\section*{Li$^+$ through a sixfold Si ring: a wrong threshold and its repair}

My first threshold below is wrong: it treats free atoms as fixed.

\paragraph{Model.}
A Li$^+$ ion of mass $m=7$~amu arrives with energy $E=mv^2/2$ along the axis of a planar ring of $n=6$ equally spaced Si atoms, each of mass $M=28$~amu. The atoms start at rest at an assumed radius $b=2.2$~\AA. I use classical, nonrelativistic mechanics and take the atoms to be unbound, each interacting with the ion alone through the assumed repulsive potential
\begin{equation}
V(r)=\begin{cases}V_b\,(a^2-r^2)/z_0^2, & r<a,\\ 0, & r\ge a,\end{cases}
\qquad z_0=\sqrt{a^2-b^2},
\end{equation}
with assumed strength $V_b=V(b)=0.5$~eV and assumed range $a=2.6$~\AA. All results below belong to this model. Let $z$ be the ion's axial position minus that of the ring plane. The ion passes if $z$, initially negative, becomes positive. I ask whether an ion with $E=3.05$~eV passes.

\paragraph{The wrong attempt.}
On the axis all $n$ distances are equal, so I write
\begin{equation}
\tfrac12 m\dot z^2+nV\!\left(\sqrt{b^2+z^2}\right)=E
\qquad\text{(wrong here).}
\label{eq:frozen}
\end{equation}
The potential term peaks at $z=0$, which gives the condition
\begin{equation}
E>E_0=nV(b)=3.00\ \text{eV}
\qquad\text{(wrong here).}
\label{eq:wrong}
\end{equation}
I conclude, wrongly, that the ion crosses the plane with 0.050~eV of kinetic energy left.

\paragraph{The symptom.}
The total momentum $mv$ is conserved, so the total kinetic energy cannot fall below that of the centre of mass,
\begin{equation}
\frac{(mv)^2}{2(m+nM)}=\epsilon E,\qquad \epsilon=\frac{m}{m+nM}.
\end{equation}
This is 0.122~eV, more than the 0.050~eV I had left. My crossing state is impossible.

The radial motion gives a second warning. Along the trajectory of Eq.~\eqref{eq:frozen}, each atom feels a constant outward force $f=2V_bb/z_0^2$ once the ion is in range. The flight from $z=-z_0$ to the plane takes
\begin{equation}
t_c=z_0\sqrt{\frac{m}{2E_0}}\;\operatorname{artanh}\sqrt{\frac{E_0}{E}}=41.8\ \text{fs}.
\end{equation}
In that time this force would move a free atom by $ft_c^2/(2M)=0.35$~\AA, most of the margin $a-b=0.40$~\AA. The estimate diverges as $E$ falls to $E_0$.

\paragraph{The faulty line.}
Equation~\eqref{eq:frozen} omits the atoms' kinetic energy and keeps their radius at $b$. For atoms held fixed it is correct, as is Eq.~\eqref{eq:wrong}, for any monotonically repulsive $V$ vanishing at infinity. Fixed atoms jointly slow a passing ion to $v\sqrt{1-nV(b)/E}$ in the plane. Independent binary deflections, each evaluated at the incoming speed, omit this joint slowing and so presuppose $E\gg nV(b)$. My slip was to carry the fixed-atom threshold over to atoms that recoil.

\paragraph{The mended derivation.}
By symmetry the ring stays regular, with a radius $\rho(t)$. Removing the centre-of-mass motion leaves
\begin{equation}
\tfrac12\mu\dot z^2+\tfrac12 nM\dot\rho^2+nV\!\left(\sqrt{z^2+\rho^2}\right)=(1-\epsilon)E,
\end{equation}
where $\mu=(1-\epsilon)m=\epsilon nM$ is the reduced mass. Holding $\rho=b$ would give the threshold $E_0/(1-\epsilon)=E_0(1+m/nM)$, but $\rho$ is free too. For $r^2=z^2+\rho^2<a^2$ the equations of motion separate:
\begin{equation}
\ddot z=\omega^2z,\qquad \ddot\rho=\epsilon\omega^2\rho,\qquad \omega^2=\frac{2E_0}{\mu z_0^2}.
\end{equation}
I start the clock at entry, where $z=-z_0$, $\dot z=v$, $\rho=b$ and $\dot\rho=0$. With $\tau=\omega t$ and $w=v/(\omega z_0)$,
\begin{equation}
z=-z_0(\cosh\tau-w\sinh\tau),\qquad
\rho=b\cosh(\sqrt\epsilon\,\tau),\qquad
w^2=\frac{(1-\epsilon)E}{E_0}.
\end{equation}
The function $r^2(\tau)$ is convex, initially falls from $a^2$ and grows without bound, so the ion leaves the range once. All velocities are constant afterwards, and the ion passes if it leaves with $\dot z>0$.

For $w\ge1$, $\dot z$ stays positive and the ion passes. For $w<1$, $z$ stays negative within range, and $\dot z$ would change sign at $\tau_t$, where $\tanh\tau_t=w$ and $z=-z_0/\cosh\tau_t$. Passage then requires the atoms to have moved out of range before $\tau_t$:
\begin{equation}
r^2(\tau_t)-a^2=b^2\sinh^2(\sqrt\epsilon\,\tau_t)-z_0^2\tanh^2\tau_t>0.
\end{equation}
The ratio $\sinh(\sqrt\epsilon\,\tau)/\tanh\tau$ is the product of the increasing functions $\sinh(\sqrt\epsilon\,\tau)/\tau$ and $\tau/\tanh\tau$, and it rises from $\sqrt\epsilon$ to infinity. Hence for $z_0/b\le\sqrt\epsilon$ an ion of any energy passes. For $z_0/b>\sqrt\epsilon$ there is one positive root $\tau_*$ of
\begin{equation}
b\sinh(\sqrt\epsilon\,\tau_*)=z_0\tanh\tau_*,
\end{equation}
and the ion passes when
\begin{equation}
E>E_{\mathrm{th}}=nV(b)\left(1+\frac{m}{nM}\right)\tanh^2\tau_*.
\end{equation}
Axial recoil raises the threshold through the bracket; the opening of the ring lowers it through $\tanh^2\tau_*$. As $M\to\infty$, $\epsilon\to0$ and $\tau_*\to\infty$, and I recover $nV(b)$.

\paragraph{Size of the error.}
For my ring the two factors are 1.042 and 0.989, so $E_{\mathrm{th}}=3.09$~eV. The frozen value is too low by 0.091~eV. The 3.05~eV ion does not pass: it turns back relative to the ring 0.21~\AA{} short of the plane, when the radius has grown to 2.49~\AA.

Other assumed ranges, at the same $b$ and $V_b$, leave $E_0$ unchanged but give different relative errors $\delta=(E_0-E_{\mathrm{th}})/E_{\mathrm{th}}$:

\begin{center}
\begin{tabular}{cccc}
\hline
$a$ (\AA) & $\tau_*$ & $E_{\mathrm{th}}$ (eV) & $\delta$ (\%)\\
\hline
2.3 & 1.30 & 2.32 & $29.4$\\
2.4 & 2.05 & 2.92 & $2.6$\\
2.6 & 2.96 & 3.09 & $-3.0$\\
3.0 & 4.14 & 3.12 & $-3.9$\\
\hline
\end{tabular}
\end{center}

The two recoil effects cancel when $\tanh^2\tau_*=1-\epsilon$, at $a=2.44$~\AA. Since $\tau_*$ increases with $a$, the frozen threshold is too high for shorter ranges and too low for longer ones. For recoiling atoms, $E>nV(b)$ is therefore in general neither necessary nor sufficient for passage.

The threshold $E_{\mathrm{th}}$ is plotted against the range $a$ for the same masses, with $b=2.2$~\AA{} and $V_b=0.5$~eV held fixed. At short range the opening of the ring pulls it well below the frozen value $E_0=3.00$~eV, which it crosses at $a=2.44$~\AA. At longer range it levels off just under $E_0(1+m/nM)=3.125$~eV, the threshold of a rigid ring that recoils only along the axis.

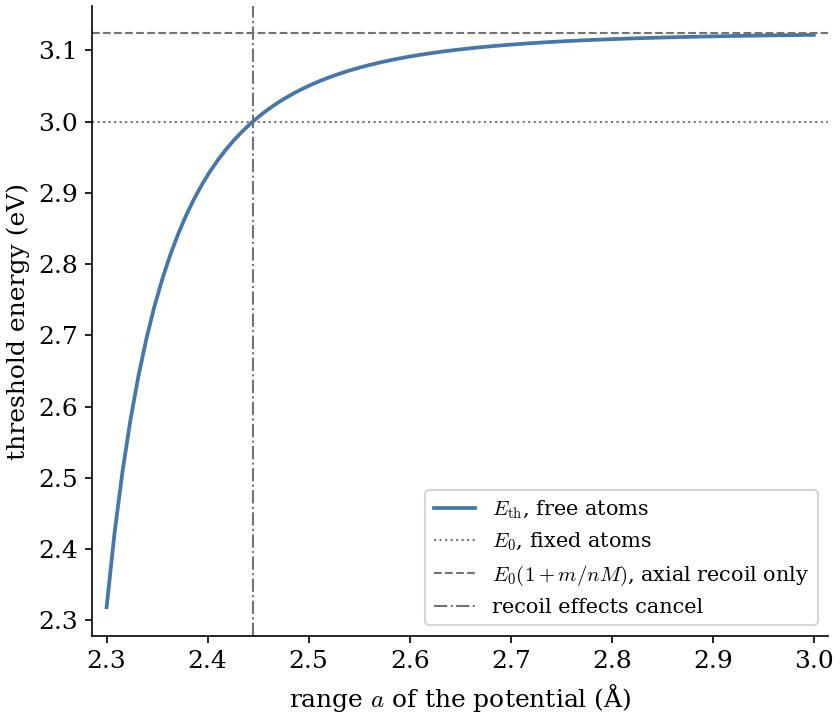

